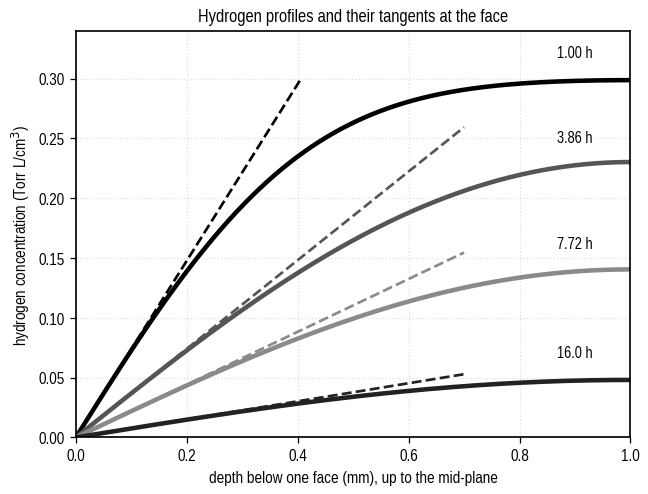

**Need.** A 2.0 mm steel sheet, loaded uniformly with hydrogen, is baked at 300 °C with both faces in vacuum. Its mid-plane may keep at most 0.060 Torr L/cm³. Checking that means cutting out a slice and melting it; during the bake you can measure only the gas flux $q$ leaving each face. Choose the flux at which to stop.

**Link.** In this diffusion model, $q$ is the diffusivity $D=1.46\times10^{-7}$ cm²/s times the slope of the dashed tangent. Follow each tangent up to the mid-plane height $c_m$ of its own curve, and call the depth there $d$. For 7.72 h and 16.0 h, $d$ is the same: the profile has become a half sine that only shrinks. From then on

$$c_m=\frac{q\,d}{D}.$$

At 1.00 h the tangent gets there much sooner, so the late $d$ would overstate the core content.

**Choice.** With $d$ read from the figure in cm, the limit corresponds to $q\approx1.4\times10^{-7}$ Torr L/(s cm²). Stop at $1.1\times10^{-7}$, the 16.0 h state.

**Margin.** The core is then 20% below the limit. A sheet 10 K too cold has a $D$ 18% lower, and the same flux would mean $c_m\approx0.059$: just acceptable. The model keeps the faces empty; slow surface recombination would use up the rest, so melt one slice to calibrate.